**Student:** Widom's method inserts a particle to get the chemical potential. Why not delete one instead?

**Lecturer:** Conventions first. Take $N$ classical particles in volume $V$ at temperature $T$, with $\beta=1/kT$, potential energy $U_N$ and $Q_N=\int e^{-\beta U_N}d^N\mathbf r$. Define the excess chemical potential by $e^{-\beta\mu_{\rm ex}}=Q_{N+1}/(VQ_N)$. A uniformly placed ghost particle has energy $\psi=U_{N+1}-U_N$. Factoring $e^{-\beta U_{N+1}}$ gives

$$\mu_{\rm ex}=-kT\ln\langle e^{-\beta\psi}\rangle_N,$$

averaged over canonical configurations and ghost positions.

**Student:** Then invert the ratio: $\langle e^{\beta\psi}\rangle_{N+1}=e^{\beta\mu_{\rm ex}}$.

**Lecturer:** Test that on two sites, with $V=2$, $N=1$ and sums replacing integrals. A pair has energy $u$ on the same site and $w$ on different sites. With $a=e^{-\beta u}$ and $b=e^{-\beta w}$, we have $Q_1=2$ and $Q_2=2(a+b)$. Insertion gives $(a+b)/2$, which equals $Q_2/(VQ_1)$. Deletion gives

$$\langle e^{\beta\psi}\rangle_2=\frac{a}{a+b}\,\frac1a+\frac{b}{a+b}\,\frac1b=\frac{2}{a+b}.$$

**Student:** So I was right.

**Lecturer:** For finite $u$. With a hard core, $a=0$: the shared site is never occupied, so the first term is absent. Deletion gives $1/b$, half of $e^{\beta\mu_{\rm ex}}=2/b$. For an assumed $\beta w$ = −1, insertion yields $\beta\mu_{\rm ex}$ = −0.307, while your formula yields -1.00.

**Student:** Then I keep $u$ large but finite.

**Lecturer:** The shared site still carries half the mean, but for an assumed $\beta u$ = 10 its probability $a/(a+b)$ is 1.67 × 10⁻⁵. A run of $n$ = 1000 independent samples misses it with probability $[b/(a+b)]^n$ = 0.983, and then returns $1/b$ again.

**Student:** Isn't that failure an accident of two sites?

**Lecturer:** In general, the $(N+1)$-particle ensemble contains just the configurations of finite energy, so

$$\langle e^{\beta\psi}\rangle_{N+1}=\frac{1}{Q_{N+1}}\int_{U_{N+1}<\infty}e^{-\beta U_N}\,d^{N+1}\mathbf r=\frac{p_0VQ_N}{Q_{N+1}}=p_0\,e^{\beta\mu_{\rm ex}}.$$

Here $p_0$, taken nonzero, is the probability that an insertion has finite energy. Your formula therefore returns $\mu_{\rm ex}+kT\ln p_0$. Our hard-core model has $p_0=1/2$, the missing factor. For hard spheres $\psi$ is zero or infinite, so $p_0=e^{-\beta\mu_{\rm ex}}$, the deletion average is 1, and you get zero.

**Student:** Zero sounds right for a dilute gas.

**Lecturer:** It misses the first order in the density $\rho=N/V$. For a short-ranged pair potential $v$, put $f=e^{-\beta v}-1$ and $B_2=-\tfrac12\int f\,d^3r$. Then $e^{-\beta\psi}=\prod_i(1+f_i)$, where $i$ labels the ghost's $N$ partners. Each single $f_i$ averages to $-2B_2/V$, and products contribute at order $\rho^2$, so

$$\beta\mu_{\rm ex}=2B_2\rho+O(\rho^2).$$

Spheres of diameter $d$ have $B_2=2\pi d^3/3$, hence $2B_2\rho=8\eta$, with packing fraction $\eta=\pi\rho d^3/6$.

**Student:** And in a dense liquid?

**Lecturer:** Model a molten wiring metal as hard spheres at an assumed $\eta$ = 0.45, and adopt the Carnahan–Starling equation for the pressure $P$:

$$Z=\frac{\beta P}{\rho}=\frac{1+\eta+\eta^2-\eta^3}{(1-\eta)^3}.$$

In the thermodynamic limit, adding $Z-1$ to the excess free energy per particle, in units of $kT$, gives

$$\beta\mu_{\rm ex}=\int_0^\eta\frac{Z(x)-1}{x}\,dx+Z-1=\frac{8\eta-9\eta^2+3\eta^3}{(1-\eta)^3},$$

which starts as $8\eta$. For this model $\beta\mu_{\rm ex}$ = 12.3 and $p_0$ = 4.43 × 10⁻⁶: on average one insertion in 2.3 × 10⁵ succeeds. Every deletion sample equals 1, so your estimate has zero variance and lies 12.3 $kT$ too low.

As the packing fraction $\eta$ grows, the Carnahan–Starling curve for $\beta\mu_{\rm ex}$ first follows the line $8\eta$ and then climbs far above it, while your deletion estimate stays at zero. The gap between the full curve and your estimate is $-\ln p_0$. At the marked $\eta$ = 0.45, the first-order term accounts for only 3.6 of that gap of 12.3.

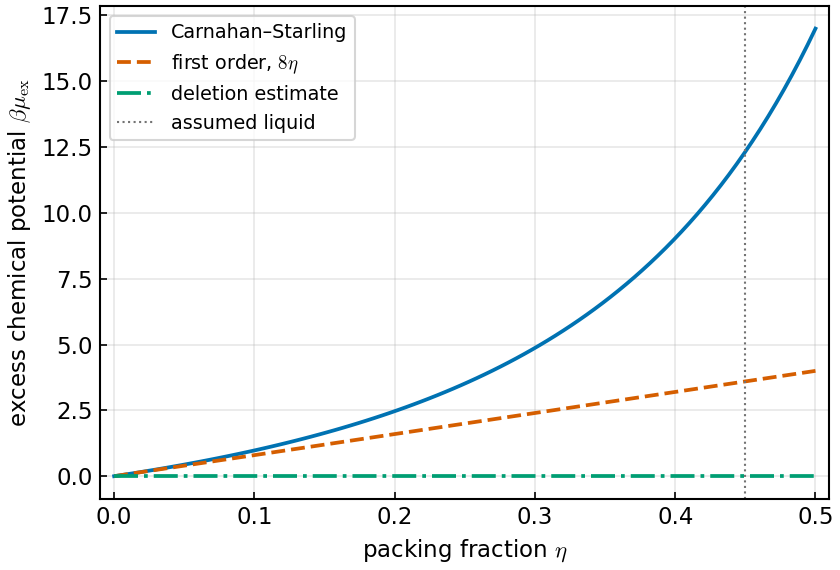

